**Peak and spinodal of a symmetric diblock resist from scattering ratios**

**The data and the question**

A model resist melt of the polystyrene–polyisoprene kind consists of diblock chains with N = 120 segments, half of them in each block. Small-angle X-ray scattering from its disordered state is recorded at three temperatures. The readings below were made for the exercise and rounded as data are.

At all three temperatures the intensity peaks at the same wavenumber, q₀ = 0.640 ± 0.005 nm⁻¹. A second reading is taken on the flank, at q₊ = 1.10 nm⁻¹, whose own error is set to zero. The ratio r = I(q₀)/I(q₊) is

T = 400 K: r = 6.35
T = 440 K: r = 3.51
T = 480 K: r = 2.78

Each ratio has a relative standard deviation ε = 0.01. The errors of the three ratios and of q₀ are independent. Every ± in this section denotes one standard deviation, and errors are carried to first order.

Wanted are the radius of gyration Rg, the segment length b, the interaction parameter χ as a function of temperature, and the spinodal temperature Tₛ at which the disordered state becomes unstable.

**Premises**

The melt is isotropic and incompressible. Both kinds of segment have the same volume and the same length b, and the chains are Gaussian, so that Rg² = Nb²/6. This radius does not change over the temperatures considered. The interaction energy per segment, in units of kBT, is χφ_Aφ_B, where φ_A and φ_B are the local volume fractions. Its temperature dependence is taken as χ = A + B/T, with A and B unknown.

After subtraction of the background, the intensity is I(q, T) = C(T) S(q, T). The factor C contains the contrast and the instrument scale; it may vary with temperature but not with q. The structure factor S is normalised per segment and is dimensionless. It is calculated in the random-phase approximation: each chain responds as an ideal chain to the external field plus the mean field of its surroundings.

**The structure factor**

Let x = q²Rg², and let s and t be positions along the chain, running from 0 to 1. For a Gaussian chain the average phase factor between two segments is exp(−x|s − t|). Summing over pairs within one block, and over pairs with one segment in each block, gives the ideal-chain correlations

S_AA = S_BB = N (x + 2e^(−x/2) − 2)/x²,
S_AB = N (1 − e^(−x/2))²/x².   (1)

Now apply weak fields U_A and U_B, in units of kBT, to the two kinds of segment. The mean field adds χδφ_B to the field on A and χδφ_A to the field on B. Incompressibility adds a common pressure field P to both. The linear responses are

δφ_A = −S_AA(U_A + χδφ_B + P) − S_AB(U_B + χδφ_A + P),
δφ_B = −S_AB(U_A + χδφ_B + P) − S_AA(U_B + χδφ_A + P),

with δφ_A + δφ_B = 0. Write δφ_A = φ and δφ_B = −φ and subtract the second line from the first. The pressure drops out:

2φ = −(S_AA − S_AB)(U_A − U_B − 2χφ).

The field conjugate to φ is U_A − U_B, because U_Aδφ_A + U_Bδφ_B = (U_A − U_B)φ. The fluctuation–response theorem then gives φ = −S(U_A − U_B). Comparison yields

1/S = 2/(S_AA − S_AB) − 2χ.

Inserting (1) gives the form used from here on:

1/S(q) = F(x)/N − 2χ,   F(x) = 2x²/d(x),
d(x) = x + 4e^(−x/2) − e^(−x) − 3.   (2)

**The peak and the spinodal**

χ does not depend on q, so S peaks where F is smallest. With E = e^(−x/2), the derivative of d is (1 − E)². Since d(0) = 0, d is positive for every x > 0. Differentiating F gives

F′(x) = 2x G(x)/d²,   G = 2d − x(1 − E)².   (3)

The sign of F′ is the sign of G. Written out,

G = x − 6 + (8 + 2x)E − (2 + x)E²,
G′ = (1 − E)[1 − (1 + x)E].

The bracket in G′ has the sign of e^(x/2) − (1 + x). This difference is zero at x = 0, starts downwards with slope −1/2, and is convex, so it changes sign once for x > 0, from negative to positive. G therefore starts at zero, falls, and then rises without bound. It has one positive root x₀, and F has its single minimum there. Numerically,

x₀ = 3.7852,   q₀Rg = √x₀ = 1.946,   F₀ = F(x₀) = 20.990.

On heating or cooling, the peak position stays put under the premise of constant Rg, while its height follows 1/S(q₀) = F₀/N − 2χ. The height diverges when

χN = F₀/2 = 10.49.   (4)

This is the spinodal. For N = 120 it corresponds to χ = 0.08746. For smaller χ the denominator of S is positive at every q, and the disordered state is stable against weak composition waves within the approximation.

**Inverting the readings**

The peak position gives the chain dimensions directly:

Rg = √x₀/q₀,   b = Rg√(6/N).   (5)

The flank reading lies at x₊ = x₀(q₊/q₀)² = 11.18, where F₊ = F(x₊) = 30.51. Let Δ = F₊ − F₀ = 9.519. In the intensity ratio the unknown factor C(T) cancels:

r = (F₊ − 2χN)/(F₀ − 2χN) = 1 + Δ/(F₀ − 2χN).

It is convenient to define y = 1/(r − 1). Then

F₀ − 2χN = Δ y.   (6)

The quantity y measures the distance to the spinodal and vanishes there. With u = 1/T and χ = A + Bu, equation (6) becomes a straight line:

y = α − βu,   α = (F₀ − 2NA)/Δ,   β = 2NB/Δ.   (7)

Its zero gives the spinodal temperature,

Tₛ = β/α.   (8)

Equation (8) contains neither N nor Δ. Under the stated premises, the spinodal temperature follows from the ratios and temperatures without a value for the chain length, the radius or the intensity scale. N and Δ are needed to convert the line into values of χ:

A = (F₀ − αΔ)/(2N),   B = βΔ/(2N).   (9)

**The weighted line**

A relative error ε in r produces a standard deviation in y of

σ_y = εr/(r − 1)² = ε y(1 + y).   (10)

The three values of y thus have unequal errors:

T = 400 K: y = 0.1869 ± 0.0022
T = 440 K: y = 0.3984 ± 0.0056
T = 480 K: y = 0.5618 ± 0.0088

Give each point the weight wᵢ = 1/σ_y², evaluated from its measured y and then held fixed. Define W = Σwᵢ, the weighted means ū = Σwᵢuᵢ/W and ȳ = Σwᵢyᵢ/W, and V = Σwᵢ(uᵢ − ū)². Minimising Σwᵢ(yᵢ − α + βuᵢ)² gives

β = −Σwᵢ(uᵢ − ū)(yᵢ − ȳ)/V,   α = ȳ + βū.   (11)

The data yield α = 2.467 and β = 911.9 K. By (8), the line reaches zero at

Tₛ = 369.6 K.

This lies below the lowest measured temperature, so the result is an extrapolation along the assumed straight line.

The three measured values of y are compared with the weighted line y = α − βu, drawn against u = 1/T with α = 2.467 and β = 911.9 K. The line passes close to all three points and reaches zero at 1/Tₛ, beyond the reading at 400 K.

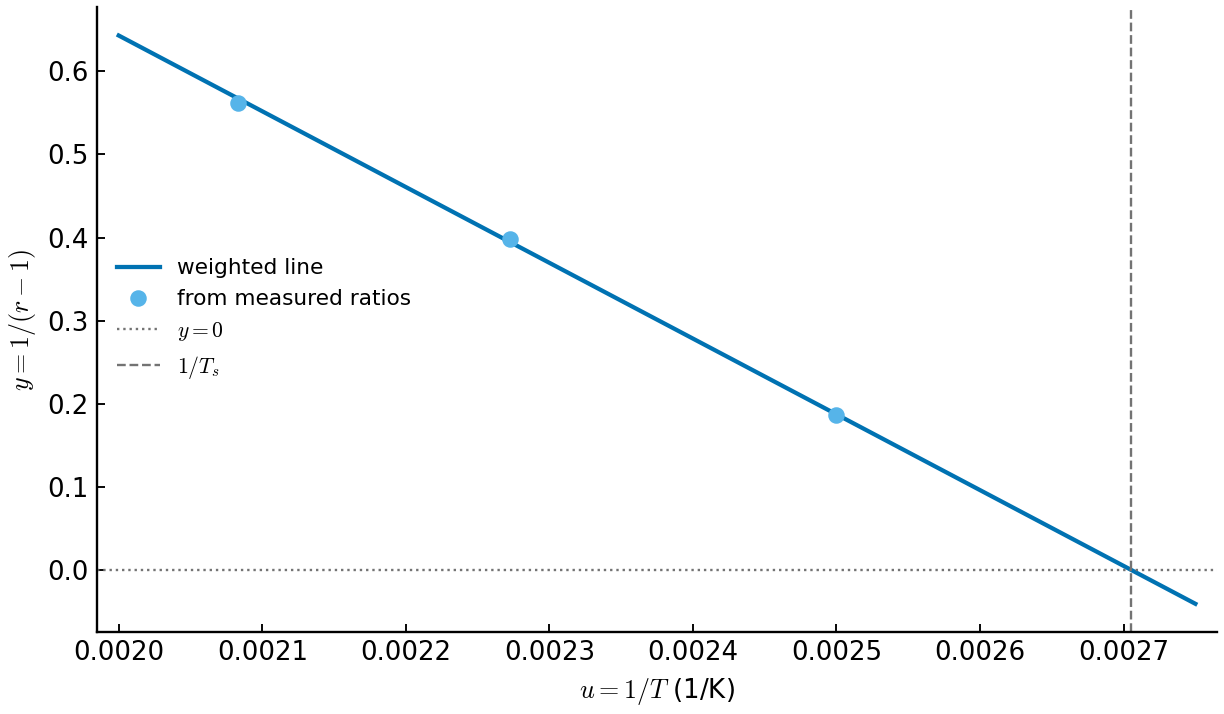

**How ratio errors reach the spinodal**

Write the fitted line about its weighted centre as y(u) = ȳ − β(u − ū). The variance of ȳ is 1/W and that of β is 1/V. Their covariance is proportional to Σwᵢ(uᵢ − ū), which is zero. Hence the fitted line has variance

σ²[y(u)] = 1/W + (u − ū)²/V.   (12)

For the zero of the line, differentiation of Tₛ = β/α gives

δTₛ = −(Tₛ²/β)(δα − δβ/Tₛ).

The last bracket is the error of the fitted line at u = 1/Tₛ. Equation (12) therefore supplies the standard deviation with the correlation between α and β already included:

σ(Tₛ) = (Tₛ²/β)√[1/W + (1/Tₛ − ū)²/V].   (13)

For these data σ(Tₛ) = 0.7 K. The error of q₀ makes no contribution, because q₀ enters through Δ and Δ cancels from Tₛ.

**How the peak-position error reaches χ**

The relative errors of Rg and b equal that of q₀, by (5). The result is

Rg = 3.04 ± 0.02 nm,
b = 0.680 ± 0.005 nm.

The interaction parameter also depends on q₀, since an error there moves x₊. From x₊ = x₀(q₊/q₀)²,

δΔ = −2x₊F′(x₊) δq₀/q₀.   (14)

The derivative follows from (3), and the standard deviation of Δ is σ_Δ = 0.31. Solving (6) for χ and differentiating gives

δχ = −[Δ δy(u) + y(u) δΔ]/(2N).

The ratio errors and the error of q₀ are independent, so their contributions add in quadrature:

σ_χ(T) = √{Δ²[1/W + (u − ū)²/V] + y(u)²σ_Δ²}/(2N).   (15)

Here y(u) is the fitted value. The inferred interaction parameters are

T = 400 K: χ = 0.0800 ± 0.0003
T = 440 K: χ = 0.0718 ± 0.0005
T = 480 K: χ = 0.0650 ± 0.0008

The constant A is the value of χ at u = 0, so (15) also gives its error when u = 0 and y = α are inserted. For B, equation (9) gives

σ_B = √(Δ²/V + β²σ_Δ²)/(2N).   (16)

The inferred coefficients are

A = -0.0104 ± 0.0036,
B = 36.2 ± 1.4 K.

In both coefficients the contribution from q₀ is larger than the contribution from the ratios.

The errors of A and B must not be combined as if they were independent. A change δΔ shifts A by −αδΔ/(2N) and B by +βδΔ/(2N), in opposite directions. In χ = A + B/T these shifts partly compensate between the measured temperatures and infinite temperature. Each uncertainty of χ listed above is less than a third of the uncertainty of A. At T = Tₛ the two shifts cancel completely, since α = β/Tₛ.

**Checking the inversion**

Insert the inferred A and B into (2), form S at the two wavenumbers, and take their ratio:

T = 400 K: r = 6.34, measured 6.35
T = 440 K: r = 3.54, measured 3.51
T = 480 K: r = 2.76, measured 2.78

Each calculated ratio agrees with its reading to within the relative standard deviation ε. The three readings are thus consistent with one straight line and with the assumed form of χ(T).

**Where to place the flank reading**

Let D = F₀ − 2χN be the distance to the spinodal at one temperature. Since y = D/Δ, equation (10) gives the error of D caused by the ratio alone:

σ_D = εD(1 + D/Δ).   (17)

At fixed ε, a larger Δ reduces this error, which approaches εD as Δ grows. For x₊ > x₀, moving the flank reading outward increases Δ because F rises there.

The error of q₀ adds a relative error of D equal to m σ(q₀)/q₀, with the magnification factor

m = 2x₊F′(x₊)/Δ.   (18)

Close to the minimum, F′ is proportional to x₊ − x₀ and Δ to (x₊ − x₀)²/2, so m grows as 4x₀/(x₊ − x₀). Far out, F approaches 2x and m approaches 2. For the reading used here, m = 4.14. A flank reading too near the peak therefore magnifies both errors: the ratio contains little contrast, and a small shift of the peak changes Δ by a large fraction.

**A chain length for a chosen spinodal**

The inferred χ(T) also determines what chain length would place the spinodal at the lowest measured temperature, 400 K. Assume that A, B and b do not change with chain length. Equation (4) then gives

Nₛ = F₀/[2χ(T)],   σ(Nₛ)/Nₛ = σ_χ(T)/χ(T).   (19)

The numerical result is Nₛ = 131.1 ± 0.4 segments. It exceeds the original chain length because, at that temperature, the original melt is still on the disordered side of its spinodal. At fixed χ, lengthening the chain raises χN until it reaches F₀/2.